Dear colleague,

An enthalpy computed for one small periodic cell can stand for the enthalpy of a randomly mixed alloy when the cell reproduces the site correlations on which the energy depends. The correlations it misses set a bound on the error. I derive both statements below and apply them to a 16-atom bcc cell for the mixing enthalpy of a Mo–Nb wiring metal with equal amounts of the two elements.

## 1. Premises and conventions

**Occupation.** Each site $i$ of the bcc parent lattice holds Mo or Nb. I write $\sigma_i=+1$ for Mo and $\sigma_i=-1$ for Nb. The fraction of Mo is $x$, and I abbreviate $q=2x-1$.

**Energy.** $E$ is the static energy per atom after the atoms and the cell shape have relaxed at zero pressure, with each atom still assigned to its parent site. At zero pressure the term $pV$ vanishes, so $E$ is also the enthalpy per atom. I assume that the occupation determines $E$.

**Clusters.** A cluster is a set of distinct lattice sites. Clusters that the symmetry operations of the parent lattice carry into one another form an orbit $a$. Each cluster of the orbit has $n_a$ sites, and there are $m_a$ clusters per lattice site. The empty cluster has $n=0$ and $m=1$, and its product of occupations is 1.

**Random alloy.** In the infinite random alloy the sites are filled independently, each with Mo with probability $x$ and with Nb with probability $1-x$.

Products of the $\sigma_i$ suffice to write the energy. For one site, any function $f(\sigma)$ obeys

$$f(\sigma)=\tfrac12\,[f(1)+f(-1)]+\tfrac12\,\sigma\,[f(1)-f(-1)],$$

as you can check by setting $\sigma=1$ and $\sigma=-1$. Applying this identity to one site after another turns a function of many occupations into a sum of products, one product for each cluster. Symmetry makes the coefficients equal within an orbit. I now add the premise that a finite number of orbits contribute, with coefficients $J_a$ that depend neither on composition nor on the choice of cell. Then

$$E(\sigma)=\sum_a m_a J_a\,\xi_a(\sigma),\qquad \xi_a(\sigma)=\frac{1}{m_aN}\sum_{\alpha\in a}\ \prod_{i\in\alpha}\sigma_i. \tag{1}$$

Here $N$ is the number of sites in the periodic cell. The sum over $\alpha$ runs over the $m_aN$ clusters that belong to one cell. The correlation $\xi_a$ is thus the mean product over the orbit, and it lies between $-1$ and $1$. The factor $m_a$ appears in the energy because $J_a$ is counted per cluster, while $E$ is counted per atom.

## 2. Correlations of the random alloy

The mean occupation of one site is

$$\langle\sigma_i\rangle=x\cdot(+1)+(1-x)\cdot(-1)=2x-1=q.$$

The sites of a cluster are distinct and independently filled, so the mean of their product is the product of their means:

$$\Big\langle\prod_{i\in\alpha}\sigma_i\Big\rangle=q^{\,n_a},\qquad\text{hence}\qquad \langle\xi_a\rangle=(2x-1)^{n_a}. \tag{2}$$

This is an average over many fillings. Your sample is one filling, so I must also show that one large filling has these correlations. Take a periodic region of $N$ sites, large enough that the sites of each cluster stay distinct in it. The variance of $\xi_a$ is

$$\operatorname{Var}\xi_a=\frac{1}{(m_aN)^2}\sum_{\alpha,\beta\in a}\operatorname{Cov}\Big(\prod_{i\in\alpha}\sigma_i,\ \prod_{j\in\beta}\sigma_j\Big).$$

Two clusters without a common site are independent, and their covariance is zero. For the others the Cauchy–Schwarz inequality limits the covariance to 1 in magnitude, since each product is $\pm1$ and has a variance of at most 1.

It remains to count the clusters that overlap. The $m_aN$ clusters have $n_am_aN$ site memberships in total. Translations make all sites of the bcc lattice equivalent, so each site belongs to $n_am_a$ clusters. A given cluster with its $n_a$ sites therefore overlaps with at most $n_a^2m_a$ clusters, itself included. This gives

$$\operatorname{Var}\xi_a\le\frac{(m_aN)\,(n_a^2m_a)}{(m_aN)^2}=\frac{n_a^2}{N}\ \longrightarrow\ 0\qquad(N\to\infty).$$

By Chebyshev's inequality, the probability that $\xi_a$ differs from $q^{n_a}$ by more than any fixed amount tends to zero. Because the sum in (1) has finitely many terms, the energy per atom converges in the same sense to

$$E_{\rm ran}(x)=\sum_a m_aJ_a\,(2x-1)^{n_a}. \tag{3}$$

## 3. The matching condition

Now take a small periodic cell with the same composition $x$. Its energy follows from (1) with its own correlations $\xi_a$. Subtracting (3) term by term gives

$$E_{\rm cell}-E_{\rm ran}=\sum_a m_aJ_a\left[\xi_a-(2x-1)^{n_a}\right]. \tag{4}$$

The empty cluster drops out because both of its correlations are 1. The single-site orbit drops out because the average of $\sigma_i$ over the cell is $q$ by the choice of composition.

Let $M$ be a set of orbits. I call the cell a special quasirandom structure for $M$ if

$$\xi_a=(2x-1)^{n_a}\qquad\text{for every } a\in M. \tag{5}$$

This condition is sufficient: if all non-zero $J_a$ belong to $M$, each term of (4) vanishes and the two energies agree.

It is also necessary if the agreement is to hold for every choice of the coefficients in $M$. To see this, set one $J_b$ with $b\in M$ to a non-zero value and all other coefficients to zero. Equation (4) then reduces to $m_bJ_b[\xi_b-q^{n_b}]$, and this vanishes only if $\xi_b=q^{n_b}$. Repeating the argument for each $b$ in $M$ gives (5).

## 4. The error bound

For a cell that satisfies (5), the sum in (4) runs over the unmatched orbits. The triangle inequality gives

$$\left|E_{\rm cell}-E_{\rm ran}\right|\le B,\qquad B=\sum_{a\notin M}m_a\,|J_a|\,\left|\xi_a-(2x-1)^{n_a}\right|. \tag{6}$$

Three consequences follow.

- **The bound can be reached.** If every non-zero product $J_a[\xi_a-q^{n_a}]$ has the same sign, the terms in (4) add without cancellation and the error has magnitude $B$. Knowledge of the magnitudes $|J_a|$ alone therefore permits no smaller bound.
- **A bound exists before the correlations are known.** Since $|\xi_a|\le1$, each difference in (6) is at most $1+|q|^{n_a}$. At $x=1/2$ we have $q=0$, and then $B\le\sum_{a\notin M}m_a|J_a|$.
- **Multiplicity counts.** An orbit with a small $J_a$ can still contribute through a large $m_a$. The weight of a mismatch is the product $m_a|J_a|$.

## 5. From energy to mixing enthalpy

The mixing enthalpy per atom is measured from the two pure bcc metals:

$$\Delta H=E-x\,E_{\rm Mo}-(1-x)\,E_{\rm Nb}.$$

In pure Mo each $\sigma_i$ is $+1$, so $\xi_a=1$. In pure Nb each $\sigma_i$ is $-1$, so $\xi_a=(-1)^{n_a}$. With (3), the random alloy has

$$\Delta H_{\rm ran}=\sum_a m_aJ_a\left[q^{\,n_a}-x-(1-x)(-1)^{n_a}\right].$$

For a pair, $n_a=2$, the bracket is $q^2-1=(2x-1)^2-1=-4x(1-x)$. If pairs are the sole orbits with more than one site that contribute, then

$$\Delta H_{\rm ran}=-4x(1-x)\sum_{\rm pairs}m_aJ_a. \tag{7}$$

The empty and single-site orbits cancel here as well: their brackets are $1-x-(1-x)=0$ and $q-x+(1-x)=0$.

The cell and the random alloy have the same $x$, so the same reference energies are subtracted from both. Hence

$$\Delta H_{\rm cell}-\Delta H_{\rm ran}=E_{\rm cell}-E_{\rm ran},$$

and the bound (6) applies to the mixing enthalpy unchanged.

## 6. What a randomly filled small cell would give

To judge a chosen cell, compare it with one whose $N$ sites are filled independently with probability 1/2 for each element. The composition of a single filling may then differ from 1/2. The target value is $q^{n_a}=0$ for every non-empty cluster.

In a small periodic cell, several clusters of the lattice can fold onto the same cell sites. Replace each site of a cluster by its equivalent in the cell. If a cell site occurs twice, its factors cancel, because $\sigma_i^2=1$. What remains is a product over a set $S$ of distinct cell sites. Let $\mu_S$ be the number of clusters that reduce to $S$. Then

$$\xi_a=\frac{1}{m_aN}\sum_S\mu_S\,\Pi_S,\qquad \Pi_S=\prod_{i\in S}\sigma_i,\qquad \sum_S\mu_S=m_aN.$$

For two sets $S$ and $T$, the product $\Pi_S\Pi_T$ contains the sites that belong to one of the sets but not to both. If $S\ne T$, at least one such site exists, and since each $\langle\sigma_i\rangle=0$, the mean vanishes. If $S=T$, the product is 1. The cross terms in the mean square therefore drop out:

$$\langle\xi_a^2\rangle=\frac{\sum_S\mu_S^2}{(m_aN)^2}\ \ge\ \frac{\sum_S\mu_S}{(m_aN)^2}=\frac{1}{m_aN}. \tag{8}$$

The inequality holds because $\mu_S$ is a non-negative integer, so $\mu_S^2\ge\mu_S$. If all clusters fold onto different, non-empty sets, then $\langle\xi_a\rangle=0$, each occurring $\mu_S$ is 1, and the variance is $1/(m_aN)$. Folding several clusters onto one set raises the mean square above this value. A cluster that reduces to the empty set contributes the fixed value 1, whatever the filling.

## 7. A cell for equiatomic Mo–Nb

**The cell.** With the cubic lattice parameter $a_0$, the bcc sites lie at $(a_0/2)(n_1,n_2,n_3)$, where the three integers are all even or all odd. Give each site the label

$$s=\tfrac12\,(9n_1+n_2+6n_3)\ \ \text{modulo } N,\qquad N=\ 16.$$

The bracket is even in both cases, so $s$ is an integer. The label is linear in the position, and the step $(0,2,0)$ raises it by 1, so all $N$ labels occur. Lattice vectors with label 0 are the periods of the cell, which therefore has $N$ sites. Put Mo on the labels 0, 1, 3, 4, 6, 8, 9 and 10, and Nb on the other eight. This makes $x=1/2$ and $q=0$.

**Correlation at a label step.** Let $C(d)$ be the mean of $\sigma_s\sigma_{s+d}$ over all labels, and let $\lambda$ be the number of Mo labels $s$ for which $s+d$ is also Mo. Of the $N$ ordered pairs, $\lambda$ are Mo–Mo. Since each element occupies $N/2$ labels, $N/2-\lambda$ are Mo–Nb, as many are Nb–Mo, and $\lambda$ are Nb–Nb. Thus

$$C(d)=\frac{2\lambda-2(N/2-\lambda)}{N}=\frac{4\lambda}{N}-1.$$

| $d$ | Mo labels $s$ with Mo at $s+d$ | $\lambda$ | $C(d)$ |
|---|---|---|---|
| 1 | 0, 3, 8, 9 | 4 | 0 |
| 2 | 1, 4, 6, 8 | 4 | 0 |
| 3 | 0, 1, 3, 6 | 4 | 0 |
| 4 | 0, 4, 6 | 3 | −1/4 |
| 5 | 1, 3, 4 | 3 | −1/4 |
| 6 | 0, 3, 4, 10 | 4 | 0 |
| 7 | 1, 3, 9, 10 | 4 | 0 |
| 8 | 0, 1, 8, 9 | 4 | 0 |

In addition $C(0)=1$, and $C(-d)=C(d)$. Steps can therefore be reduced to the range from 0 to 8.

**Neighbour shells.** A pair and its reverse are the same cluster, so I take one direction from each opposite couple. The label formula gives these reduced steps, with a bar for a minus sign:

- Shell 1: $111\to8$, $11\bar1\to2$, $1\bar11\to7$, $\bar111\to1$.
- Shell 2: $200\to7$, $020\to1$, $002\to6$.
- Shell 3: $220\to6$, $2\bar20\to8$, $202\to1$, $20\bar2\to3$, $022\to7$, $02\bar2\to5$.
- Shell 4: $311\to1$, $31\bar1\to5$, $3\bar11\to0$, $3\bar1\bar1\to6$, $131\to7$, $13\bar1\to3$, $1\bar31\to6$, $1\bar3\bar1\to0$, $113\to2$, $11\bar3\to4$, $1\bar13\to3$, $1\bar1\bar3\to5$.

The correlation $\xi_k$ of shell $k$ is the average of $C(d)$ over its $m_k$ directions. Shells 1 and 2 contain none of the steps 0, 4 and 5, so

$$\xi_1=\xi_2=0,$$

and the matching condition (5) holds for both. Shell 3 contains the step 5 once. Shell 4 contains the step 0 twice, the step 4 once and the step 5 twice. Hence

$$\xi_3=\frac{1}{6}\left(-\frac14\right),\qquad \xi_4=\frac{1}{12}\left(2-\frac34\right). \tag{9}$$

**Comparison with random filling.** Let $r_d$ be the number of directions in a shell with reduced step $d$. A step 0 sends $Nr_0$ pairs to the empty set. A step between 0 and $N/2$ gives $N$ different sets with $\mu_S=r_d$. The step $N/2$ leads back to the start when taken twice, so it gives $N/2$ sets with $\mu_S=2r_{N/2}$. Inserting these counts in (8) yields

$$\langle\xi_k^2\rangle=\frac{1}{Nm_k^2}\Big[N r_0^2+\sum_{0<d<N/2}r_d^2+2r_{N/2}^2\Big].$$

| Shell | $m_k$ | $\xi_k$, chosen cell | $\sqrt{\langle\xi_k^2\rangle}$, random filling | $1/\sqrt{m_kN}$ |
|---|---|---|---|---|
| 1 | 4 | 0 | 0.140 | 0.125 |
| 2 | 3 | 0 | 0.144 | 0.144 |
| 3 | 6 | −0.0417 | 0.110 | 0.102 |
| 4 | 12 | 0.104 | 0.186 | 0.0722 |

In each of the four shells the chosen cell lies closer to the target 0 than the root-mean-square value of a random filling. In shell 2 all pairs fold onto different sets, and the last two columns agree. In the other three shells folding raises the mean square.

**The enthalpy.** For the energy I use a model with pair coefficients in four shells. The values are assumed: $J_1=$ 8 meV, $J_2=$ 4 meV, $J_3=$ 1 meV and $J_4=$ 0.4 meV. All coefficients of other clusters with more than one site are set to zero. The enthalpies that follow belong to this model.

At $x=1/2$ the prefactor $4x(1-x)$ in (7) is 1, so the random alloy has

$$\Delta H_{\rm ran}=-(4J_1+3J_2+6J_3+12J_4),$$

which is −54.8 meV per atom. The error of the cell follows from (4) and (9):

$$\Delta H_{\rm cell}-\Delta H_{\rm ran}=6J_3\xi_3+12J_4\xi_4=-\tfrac14J_3+\tfrac54J_4,$$

which is 0.250 meV per atom. The cell itself therefore gives $\Delta H_{\rm cell}=$ −54.55 meV per atom. The bound (6) is

$$B=\tfrac14|J_3|+\tfrac54|J_4|,$$

or 0.750 meV per atom. The error is smaller than $B$ because its two terms have opposite signs. If $J_4$ had the opposite sign, the terms would add and the magnitude of the error would equal $B$. Without the correlations (9), the second consequence in Section 4 would give the weaker bound $6|J_3|+12|J_4|$, or 10.8 meV per atom.

The error $\Delta H_{\rm cell}-\Delta H_{\rm ran}$ is plotted against $J_4$ together with the limits $\pm B$, with $J_3$ held at 1 meV. For negative $J_4$ the error lies on the limit $-B$. For positive $J_4$ it lies between the limits and passes through zero at $J_4=J_3/5$, which is 0.2 meV.

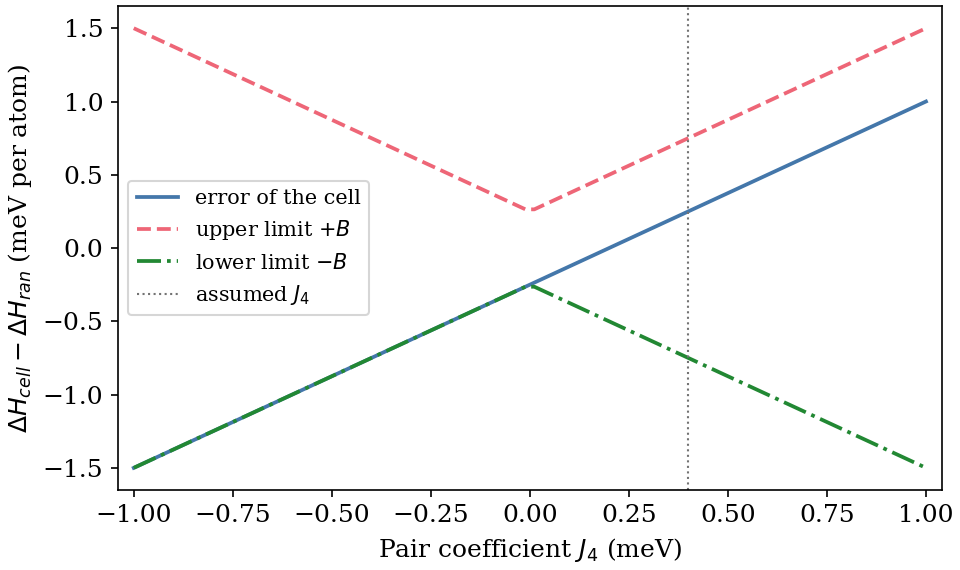

To compare such a calculation with your calorimetry, use (6) as an interval. Given $\Delta H_{\rm cell}$ and the magnitudes $|J_3|$ and $|J_4|$, the mixing enthalpy of the random alloy lies between $\Delta H_{\rm cell}-B$ and $\Delta H_{\rm cell}+B$. In this model that is the range from −55.30 to −53.80 meV per atom.